# Worked problem: bus-invert coding of a 64-bit bus

## Problem

An on-chip bus carries one word of $B = 64$ bits per clock cycle. It is split into $G = 8$ groups of $N = 8$ bits. Each group has one extra line, the invert line, and its own encoder and decoder.

- Invert line at 0: the data lines carry the data bits.
- Invert line at 1: the data lines carry the complements of the data bits.

The decoder recovers each bit as the XOR ($\oplus$) of its data line and the invert line. In each cycle the encoder picks the form that switches fewer of the group's $N+1$ lines, the invert line included.

**Data.** The entries marked "assumed" are parameters of a model bus. All energies, powers and lengths derived from them are the model's.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Line length | $L$ | 6 mm | given |
| Supply voltage | $V$ | 0.8 V | given |
| Clock frequency | $f$ | 2 GHz | given |
| Wire capacitance per length | $c_w$ | 0.2 pF/mm | assumed |
| Driver and repeater capacitance per length | $c_r$ | 0.1 pF/mm | assumed |
| Encoder plus decoder energy, per group and cycle | $E_c$ | 0.1 pJ | assumed |

**Premises.**

1. Each data bit is 0 or 1 with probability 1/2, independently of all other bits in the same cycle and in other cycles. $N$ is even.
2. A transition is a change of level of one line between consecutive cycles, in either direction. A line makes at most one transition per cycle and settles at 0 or $V$ within the cycle.
3. Every line, data or invert, has the same voltage-independent capacitance $C = (c_w + c_r)L$ to conductors at fixed potential. The model has no capacitance between signal lines. Each driver and repeater node makes one full swing per transition of its line.
4. The energy counted is that dissipated in charging and discharging $C$, plus $E_c$ for each coded group.

**Tasks.**

(a) Derive the mean number of transitions per cycle of one group for general even $N$.

(b) Evaluate it for the bus and compare with the uncoded bus. Separate the data lines from the invert lines.

(c) Find the distribution, the peak and the standard deviation of the count. Show that no code on $N+1$ two-level lines, decoded in the cycle of sending, has a lower mean.

(d) Find the energy per cycle, the power and the line length at which coding breaks even.

(e) Compare with other group sizes at the same $B$.

## Solution

### (a) Mean transition count

**Count in one cycle.** Let $d$ and $d'$ be consecutive data words of one group, and $s$ and $s'$ the levels of the invert line in those cycles. Data line $i$ goes from $d_i \oplus s$ to $d_i' \oplus s'$. Let $k$ be the Hamming distance of $d$ and $d'$, that is, the number of positions in which they differ. The encoder has two options.

- Hold the invert line, $s' = s$. The lines whose data bit changed switch: $k$ transitions.
- Toggle the invert line, $s' \ne s$. The lines whose data bit did not change switch, and so does the invert line: $N - k + 1$ transitions.

The two counts add to $N+1$, which is odd, so they cannot tie. With $m = N/2$ the encoder's count is

$$
t(k) = \min(k,\,N+1-k) =
\begin{cases}
k, & k \le m,\\
N+1-k, & k \ge m+1.
\end{cases}
\tag{1}
$$

Neither count contains $s$. The choice made in one cycle therefore leaves the counts available in later cycles unchanged, and minimising cycle by cycle minimises the total over any sequence of words.

**Statistics of $k$.** By premise 1 each bit changes with probability 1/2, independently of the others. So $k$ is binomial:

$$
P_k = 2^{-N}\binom{N}{k}, \qquad \langle k\rangle = \frac N2 .
\tag{2}
$$

An uncoded group makes $k$ transitions, so its mean is $N/2$. Call the central probability

$$
p \equiv P_m = 2^{-N}\binom{N}{N/2}.
\tag{3}
$$

Since $P_k = P_{N-k}$, the two tails $k<m$ and $k>m$ share the remaining probability equally. The invert line toggles in the upper tail, with probability

$$
q = \sum_{k=m+1}^{N} P_k = \frac{1-p}{2}.
\tag{4}
$$

**Gain and cost of a toggle.** A toggle lowers the count on the data lines from $k$ to $N-k$, a gain of $2k-N$. It costs one transition on the invert line. Averaging over $k$,

$$
\langle t\rangle = \frac N2 - S + q, \qquad S = \sum_{k=m+1}^{N} (2k-N)\,P_k .
\tag{5}
$$

**The sum $S$.** The factorial form of the binomial coefficient gives

$$
k\binom Nk = N\binom{N-1}{k-1}, \qquad (N-k)\binom Nk = N\binom{N-1}{k},
$$

with the convention that a coefficient vanishes when its lower index exceeds its upper one. Subtract the second relation from the first:

$$
(2k-N)\binom Nk = N\left[\binom{N-1}{k-1} - \binom{N-1}{k}\right].
$$

Summed from $k = m+1$ to $N$, the bracket telescopes to $\binom{N-1}{m} - \binom{N-1}{N} = \binom{N-1}{m}$. The second relation at $k=m$ gives $\binom{N-1}{m} = \tfrac12\binom Nm$. Hence

$$
S = 2^{-N}\,\frac N2\binom Nm = \frac{Np}{2}.
\tag{6}
$$

**Result.** Insert (4) and (6) in (5): $\langle t\rangle = \tfrac N2(1-p) + \tfrac12(1-p)$, or

$$
\boxed{\;\langle t\rangle = \frac{N+1}{2}\left[1 - 2^{-N}\binom{N}{N/2}\right]\;}
\tag{7}
$$

against $N/2$ without coding. Equation (7) rests on premises 1 and 2.

The mean saving per group, $\Delta$, and the fractional saving, $\eta$, are

$$
\Delta = \frac N2 - \langle t\rangle = \frac{(N+1)p - 1}{2}, \qquad
\eta = \frac{\Delta}{N/2} = p - \frac{1-p}{N}.
\tag{8}
$$

Here $p$ is the largest of $N+1$ probabilities that sum to 1 and are not all equal, so $p > 1/(N+1)$. The saving is therefore positive for every even $N \ge 2$.

### (b) Numbers for the bus

For $N = 8$:

$$
p = 70/256 = 0.2734, \qquad
\langle t\rangle = \tfrac92\,(1-p) = 3.270.
$$

The uncoded group makes 4 transitions per cycle on average, so $\Delta = 0.730$.

Means add over the groups. The coded bus has 72 lines and makes

$$
G\langle t\rangle = 26.16 \ \text{transitions per cycle},
$$

against $B/2 = 32$ on the 64 lines of the uncoded bus. The saving is 5.84 transitions per cycle, or $\eta$ = 18.3 %.

**Split between the lines.** Define the activity $a$ of a line as its mean number of transitions per cycle. By (5) and (6) the data lines of a group together make $N/2 - S = N(1-p)/2$ transitions. The rule (1) treats all bit positions alike, so each data line takes the fraction $1/N$ of these. Comparison with (4) shows that data lines and invert line have the same activity:

$$
a = \frac{1-p}{2} = 0.3633,
\tag{9}
$$

against 1/2 for an uncoded line. Of the bus total, 23.25 transitions per cycle fall on the data lines and 2.91 on the invert lines.

### (c) Distribution, peak, spread and optimality

**Distribution.** By (1) the count $t=j$, with $0 \le j \le m$, arises from $k=j$ or from $k=N+1-j$. Use $\binom{N}{N+1-j} = \binom{N}{j-1}$, which is zero for $j=0$, and then Pascal's rule:

$$
Q_j = 2^{-N}\left[\binom Nj + \binom N{j-1}\right] = 2^{-N}\binom{N+1}{j}.
\tag{10}
$$

For $N = 8$:

| $j$ | Values of $k$ | $2^N Q_j$ | $Q_j$ |
|---|---|---|---|
| 0 | 0 | 1 | 0.0039 |
| 1 | 1, 8 | 9 | 0.0352 |
| 2 | 2, 7 | 36 | 0.1406 |
| 3 | 3, 6 | 84 | 0.3281 |
| 4 | 4, 5 | 126 | 0.4922 |

The direct mean is $\sum_j jQ_j = 837/256 = 3.270$, in agreement with (7).

**Peak.** A coded group makes at most $N/2$ transitions in a cycle, an uncoded group at most $N$. The peak for the bus is halved, from 64 to 32.

**Spread.** The two options $k$ and $N+1-k$ lie at equal distances from $(N+1)/2$. With the binomial variance $N/4$ of $k$,

$$
\left\langle\left(t - \tfrac{N+1}{2}\right)^2\right\rangle
= \left\langle\left(k - \tfrac N2 - \tfrac12\right)^2\right\rangle
= \frac N4 + \frac14 .
$$

By (7), $\langle t\rangle - (N+1)/2 = -(N+1)p/2$. Subtracting its square gives the variance

$$
\sigma_t^2 = \frac{N+1}{4}\left[1 - (N+1)p^2\right] = 0.736.
\tag{11}
$$

The groups are independent, so their variances add. The count of the whole bus has the standard deviation $\sqrt{G}\,\sigma_t = 2.43$, against $\sqrt{B/4} = 4$ without coding.

**Optimality.** Take any code that sends $N$ bits per cycle on $N+1$ two-level lines and decodes each word in the cycle in which it is sent.

- For a given past, the $2^N$ equally likely words must lead to $2^N$ distinct line states.
- From the present state, $\binom{N+1}{j}$ states are reached by $j$ transitions.
- The mean count is least when the code uses the $2^N$ nearest states.

For even $N$ the symmetry $j \to N+1-j$ divides the $2^{N+1}$ states into two equal halves:

$$
\sum_{j=0}^{m}\binom{N+1}{j} = 2^N .
$$

The nearest $2^N$ states are thus those with $j \le m$. Using each with probability $2^{-N}$ gives the distribution (10). Bus-invert coding attains the minimum, and (7) is a lower bound for all such codes.

### (d) Energy, power and break-even length

**Energy of one transition.** Charging a capacitance $C$ from 0 to $V$ draws the charge $CV$ from the supply, and so the energy $CV^2$. Half is stored and half is dissipated. Discharging dissipates the stored half. Either direction thus dissipates $CV^2/2$, whatever the series resistance. The argument holds node by node along a repeated line, so with premise 3

$$
E_t = \tfrac12\,(c_w + c_r)\,L\,V^2 .
\tag{12}
$$

With the data,

$$
C = (0.30\ \text{pF/mm})(6\ \text{mm}) = 1.80\ \text{pF},
$$

$$
E_t = \tfrac12\,(1.80\ \text{pF})(0.8\ \text{V})^2 = 0.576\ \text{pJ}.
$$

**Mean energy per cycle.** Uncoded:

$$
E_0 = \frac B2\,E_t = 32 \times 0.576\ \text{pJ} = 18.4\ \text{pJ}.
$$

Coded, by premise 4:

$$
E_1 = G\langle t\rangle E_t + G E_c = 15.1\ \text{pJ} + 0.8\ \text{pJ} = 15.9\ \text{pJ}.
$$

The power is the energy per cycle times $f$. Both buses deliver $Bf$ = 128 Gbit/s. The peak energies follow from the peak counts of part (c), as $BE_t$ uncoded and $BE_t/2 + GE_c$ coded.

| Quantity | Uncoded | Coded |
|---|---|---|
| Mean energy per cycle (pJ) | 18.4 | 15.9 |
| Mean energy per data bit (pJ) | 0.288 | 0.248 |
| Mean power (mW) | 36.9 | 31.7 |
| Peak energy per cycle (pJ) | 36.9 | 19.2 |
| Data rate per signal line (Gbit/s) | 2.00 | 1.78 |

**Break-even length.** The net saving per cycle is

$$
E_0 - E_1 = G\,(\Delta\,E_t - E_c) = 2.57\ \text{pJ}.
$$

$E_t$ is proportional to $L$, while $E_c$ is fixed. The saving vanishes at

$$
L_b = \frac{2E_c}{\Delta\,(c_w + c_r)\,V^2},
\tag{13}
$$

which gives

$$
L_b = 2\,(0.1\ \text{pJ})\big/\left[0.730\,(0.30\ \text{pF/mm})(0.8\ \text{V})^2\right] = 1.43\ \text{mm}.
$$

Coding saves energy for $L > L_b$, as is the case here. Since $E_c/(\Delta\,E_t) = L_b/L$, the fractional net saving is

$$
\frac{E_0 - E_1}{E_0} = \eta\left(1 - \frac{L_b}{L}\right).
\tag{14}
$$

For the model bus this is 13.9 %. It tends to $\eta$ = 18.3 % as $L/L_b \to \infty$. Equations (12) to (14) rest on premises 1 to 4.

### (e) Other group sizes

At fixed $B$ there are $B/N$ groups and $B + B/N$ lines. The bus makes $(B/N)\langle t\rangle$ transitions per cycle on average. Equations (3), (7) and (8) give:

| $N$ | Lines | $p$ | Transitions per cycle | $\eta$ (%) | $\Delta$ |
|---|---|---|---|---|---|
| 2 | 96 | 0.5000 | 24.00 | 25.0 | 0.250 |
| 4 | 80 | 0.3750 | 25.00 | 21.9 | 0.438 |
| 8 | 72 | 0.2734 | 26.16 | 18.3 | 0.730 |
| 16 | 68 | 0.1964 | 27.32 | 14.6 | 1.169 |
| 32 | 66 | 0.1399 | 28.38 | 11.3 | 1.809 |
| 64 | 65 | 0.0993 | 29.27 | 8.5 | 2.729 |

Each group adds one line, so $\Delta$ is also the saving per added line. Down the table $\eta$ falls and $\Delta$ rises: small groups remove more transitions in total, and large groups remove more per added line.

For $N \to \infty$, Stirling's formula $n! \simeq \sqrt{2\pi n}\,(n/e)^n$ applied to (3) and (8) gives the leading terms

$$
p \simeq \sqrt{\frac{2}{\pi N}}, \qquad \Delta \simeq \sqrt{\frac{N}{2\pi}}, \qquad \eta \simeq \sqrt{\frac{2}{\pi N}} .
$$

The saving of a group grows as $\sqrt N$ while its uncoded count grows as $N$, so the fractional saving tends to zero. On the present bus, one invert line for all 64 bits removes 8.53 % of the transitions. Eight invert lines, one for each group of 8 bits, remove 18.3 %.

How fast does the fractional saving fall with group size, and how well does the leading term describe it? The plot compares $\sqrt{2/(\pi N)}$ with the exact $\eta$ of (8), continued smoothly between even values of $N$, and marks the tabulated group sizes as points. The exact saving falls more slowly and lies below the leading term throughout: 18.3 % against 28.2 % at $N = 8$, and still 8.53 % against 9.97 % at $N = 64$.

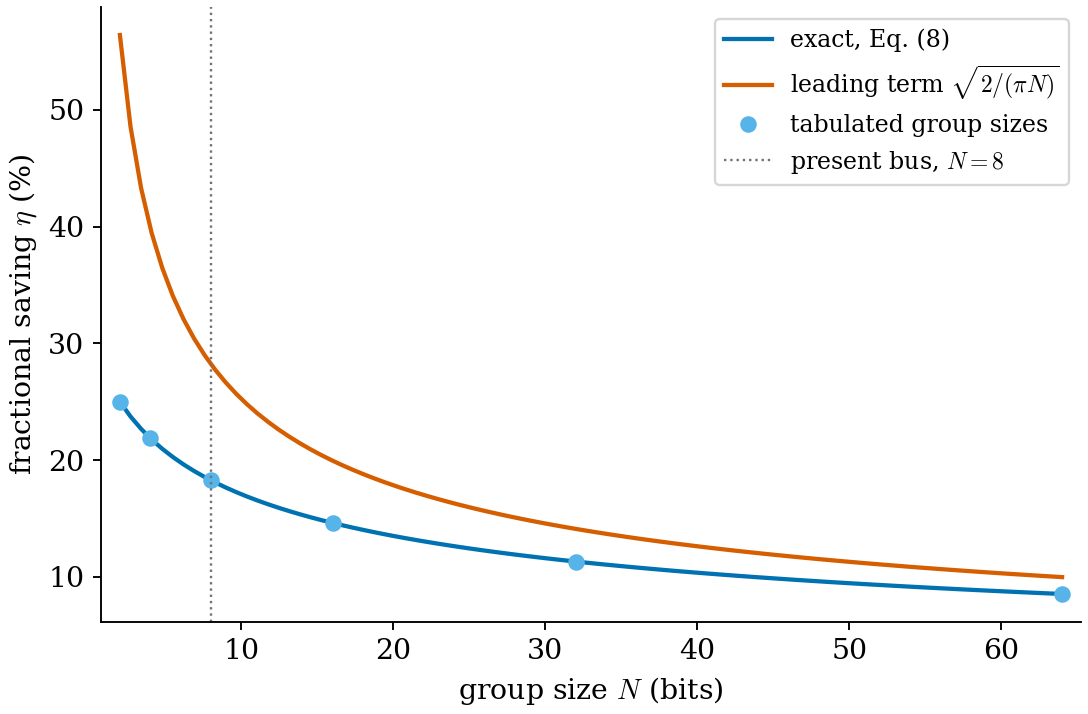

